# Collapse time of a dislocation pair in a cylinder array

## Result

Two opposite dislocations sit on one glide line of a hexagonal array, a distance $r_0$ apart. They reach the core contact distance $r_c$ after

$$t_c=\frac{\pi\,(r_0^2-r_c^2)}{M\,Y\,b^2}.$$

- $Y$: two-dimensional Young modulus, a force per length.
- $b$: length of the Burgers vector.
- $M$: glide mobility of each dislocation, velocity per force.

The model has two coordinates on a line. Marking the separation at four lattice distances turns the result into a sum of three odd numbers.

## Premises

1. Cylinders stand upright and appear as dots. The pattern is uniform along the cylinder axes, so the elasticity is that of a plane.
2. The plane is infinite and has no guiding template and no external stress.
3. Strains follow linear elasticity. Sixfold symmetry makes the linear elastic response of the plane isotropic, with constants $Y$ and Poisson ratio $\nu$, where $-1<\nu<1$.
4. The elastic field is in equilibrium at each instant.
5. Glide is overdamped and linear: velocity $=M\times$ force. There is no noise, no climb and no threshold force.
6. The pair counts as annihilated when its separation reaches $r_c>0$.

## Step 1: field of one dislocation

Put a dislocation at the origin with its Burgers vector along $x$, the glide direction. Let $\rho^2=x^2+y^2$, and let $\varphi$ be the polar angle with $-\pi<\varphi<\pi$. The displacement is

$$u_x=\frac{b}{2\pi}\left[\varphi+\frac{1+\nu}{2}\,\frac{xy}{\rho^2}\right],$$

$$u_y=-\frac{b}{2\pi}\left[\frac{1-\nu}{4}\ln\frac{\rho^2}{b^2}+\frac{1+\nu}{4}\,\frac{x^2-y^2}{\rho^2}\right].$$

**Sign convention.** $u_x$ grows by $b$ on one counterclockwise turn, while $u_y$ returns to its value. The cut lies on the negative $x$ axis. There the upper side is displaced by $+b$ relative to the lower side.

Hooke's law in the plane reads

$$\sigma_{xx}=\frac{Y}{1-\nu^2}\,(\partial_xu_x+\nu\,\partial_yu_y),\qquad
\sigma_{yy}=\frac{Y}{1-\nu^2}\,(\partial_yu_y+\nu\,\partial_xu_x),$$

$$\sigma_{xy}=\frac{Y}{2(1+\nu)}\,(\partial_yu_x+\partial_xu_y).$$

Inserting the displacement gives

$$\sigma_{xx}=-\frac{Yb}{4\pi}\,\frac{y(3x^2+y^2)}{\rho^4},\qquad
\sigma_{yy}=\frac{Yb}{4\pi}\,\frac{y(x^2-y^2)}{\rho^4},$$

$$\sigma_{xy}=\frac{Yb}{4\pi}\,\frac{x(x^2-y^2)}{\rho^4}.$$

The Poisson ratio has dropped out of the stress. Two checks complete the solution:

- Differentiation gives $\partial_x\sigma_{xx}+\partial_y\sigma_{xy}=0$ and $\partial_x\sigma_{xy}+\partial_y\sigma_{yy}=0$ away from the core.
- On a circle of radius $\rho$ the traction is $\frac{Yb}{4\pi\rho}(-\sin2\varphi,\ \cos2\varphi)$. Its integral over the circle is zero, so the core carries no net force.

On the glide line, $y=0$, the shear stress is

$$\sigma_{xy}(x,0)=\frac{Yb}{4\pi x}.$$

## Step 2: force between the two

When a dislocation of Burgers component $B$ moves by $dx$, the slipped segment behind it grows by $dx$. The upper side of that segment shifts by $B$ relative to the lower side. A shear stress $\sigma_{xy}$ from another source does the work $\sigma_{xy}B\,dx$. The glide force is therefore $\sigma_{xy}B$.

Place $+b$ at $x_1$ and $-b$ at $x_2=x_1+r$.

- Force on the right dislocation: $\dfrac{Yb}{4\pi r}\,(-b)=-\dfrac{Yb^2}{4\pi r}$.
- Force on the left dislocation: $\dfrac{Y(-b)}{4\pi(-r)}\,(+b)=+\dfrac{Yb^2}{4\pi r}$.

The forces are equal and opposite, and they attract. In an infinite uniform plane the self-energy of a dislocation does not depend on its position, so it adds no force. The interaction energy, set to zero at contact, is

$$U(r)=\frac{Yb^2}{4\pi}\ln\frac{r}{r_c}.$$

## Step 3: two coordinates, one mode

The model consists of two equations:

$$\dot x_1=+\frac{MYb^2}{4\pi(x_2-x_1)},\qquad \dot x_2=-\frac{MYb^2}{4\pi(x_2-x_1)}.$$

Adding them shows that the midpoint $X=(x_1+x_2)/2$ is at rest. Subtracting them leaves one mode, the separation $r$:

$$\dot r=-\frac{MYb^2}{2\pi r}.$$

The two mobilities add here, which turns $4\pi$ into $2\pi$. Multiply by $2r$:

$$\frac{d(r^2)}{dt}=-\frac{MYb^2}{\pi}.$$

The squared separation falls at a constant rate. Hence

$$r(t)=\sqrt{r_0^2-\frac{MYb^2}{\pi}\,t},\qquad x_{1,2}(t)=X\mp\tfrac12\,r(t).$$

Setting $r(t_c)=r_c$ and solving for $t_c$ gives the stated result.

## Step 4: four marks on the glide line

Let the Burgers vector be a shortest lattice vector, so $b$ equals the centre-to-centre distance $a$ of the dots. Mark the separations $r=nb$ with integer $n$. The separation passes from $nb$ to $(n-1)b$ in the time

$$\Delta t_n=\frac{\pi b^2\,[n^2-(n-1)^2]}{MYb^2}=(2n-1)\,\tau,\qquad \tau=\frac{\pi}{MY}.$$

Start at $r_0=4b$ and assume contact at $r_c=b$. Three intervals follow:

$$t_c=(7+5+3)\,\tau=15\,\tau.$$

The general statement gives $(4^2-1^2)\,\tau=15\,\tau$. The two agree exactly. For any integers $n_0>n_c\ge1$ the same sum is

$$\sum_{n=n_c+1}^{n_0}(2n-1)=n_0^2-n_c^2 .$$

The marks are bookkeeping on a continuous motion. They add no barrier and no new premise.

## Numbers

The system is a model dot array with the pitch of a PS-b-PDMS pattern. Pitch here means the centre-to-centre distance, $a=b=$ 20 nm. The other parameters are assumed:

- modulus $Y=$ 0.002 N/m,
- mobility $M=$ 20 m/(N s) for each dislocation,
- contact distance $r_c=n_cb$ with $n_c=$ 1.

The times below belong to this model and not to the copolymer. The unit of time is $\tau=$ 78.5 s.

| Separation | $r$ (nm) | Force on each (N) | Closing speed $-\dot r$ (nm/s) | Elapsed time (s) |
|---|---|---|---|---|
| $4b$ | 80 | 7.96 × 10⁻¹³ | 0.0318 | 0 |
| $3b$ | 60 | 1.06 × 10⁻¹² | 0.0424 | 549.8 |
| $2b$ | 40 | 1.59 × 10⁻¹² | 0.0637 | 942.5 |
| $b$ | 20 | 3.18 × 10⁻¹² | 0.127 | 1178.1 |

The general formula, evaluated with $r_0$, $r_c$, $M$, $Y$ and $b$, gives $t_c=$ 1178.1 s. This is the last entry of the table.

The plot below shows the separation $r(t)$ from $4b$ down to contact at $b$, with $b=$ 20 nm, $Y=$ 0.002 N/m and $M=$ 20 m/(N s) held fixed, beside a straight line that keeps the initial closing speed. The curve steepens as the pair closes, so it crosses the marks at ever shorter intervals. When it reaches contact, the straight line is still at 42.5 nm.

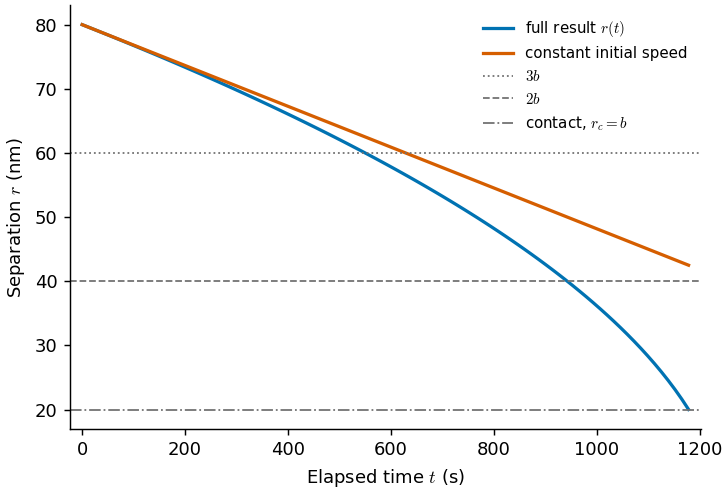

**Energy balance.** Each dislocation dissipates power $MF^2$, with $F=Yb^2/(4\pi r)$. Over the whole collapse the pair dissipates

$$\int_0^{t_c}2MF^2\,dt=\frac{Yb^2}{4\pi}\ln\frac{r_0}{r_c}=U(r_0)-U(r_c).$$

For the model array this is 0.551 eV. The elastic energy released down to contact equals the heat produced by glide.

## Reading the result

- **The first interval is the longest.** It takes 7/15 of the total time, and the last takes 3/15. The force grows as $1/r$, so the pair accelerates as it closes.
- **Constant initial speed overestimates the time.** Dividing $r_0-r_c$ by the initial closing speed gives $2\pi r_0(r_0-r_c)/(MYb^2)$. This exceeds $t_c$ by the factor $2r_0/(r_0+r_c)$, which is 8/5 here.
- **The core enters through $r_c^2$.** Letting $r_c\to0$ changes $15\,\tau$ to $16\,\tau$.
- **Pitch cancels at fixed $n_0$ and $n_c$.** With $b=a$, $t_c=\pi(n_0^2-n_c^2)/(MY)$. If $M$ and $Y$ are held fixed, scaling all lengths together leaves the collapse time unchanged.
- **Unequal mobilities add.** For mobilities $M_1$ and $M_2$ the closing speed is $(M_1+M_2)F$, so
$$t_c=\frac{2\pi(r_0^2-r_c^2)}{(M_1+M_2)\,Yb^2}.$$
With $M_1=M_2=M$ the original result returns. With one dislocation pinned, $M_1=0$ and $M_2=M$, the time doubles to 2356.2 s.

## Exercises

**1.** In the same array a pair starts at $6b$, and contact is taken at $2b$. Find the collapse time.

*Solution.* The intervals are $11+9+7+5=32$ in units of $\tau$, and $6^2-2^2=32$ agrees. The time is 2513.3 s.

**2.** For the pair that starts at $4b$ and ends at $b$, find the separation at half the collapse time.

*Solution.* $r^2$ falls linearly in time, so at $t_c/2$ it is the mean of its end values:
$$r=\sqrt{\frac{r_0^2+r_c^2}{2}}=b\sqrt{\frac{17}{2}}.$$
This is 58.3 nm.

**3.** One dislocation of that pair has mobility $M$, the other $M/3$. Find the collapse time and the distance each one travels.

*Solution.* The mobilities sum to $4M/3$ instead of $2M$, so the time grows by the factor 3/2 to 1767.1 s. The forces are equal in size at each instant, so the distances are in the ratio $3:1$. They add up to $r_0-r_c=3b$. The faster dislocation travels 45 nm and the slower one 15 nm.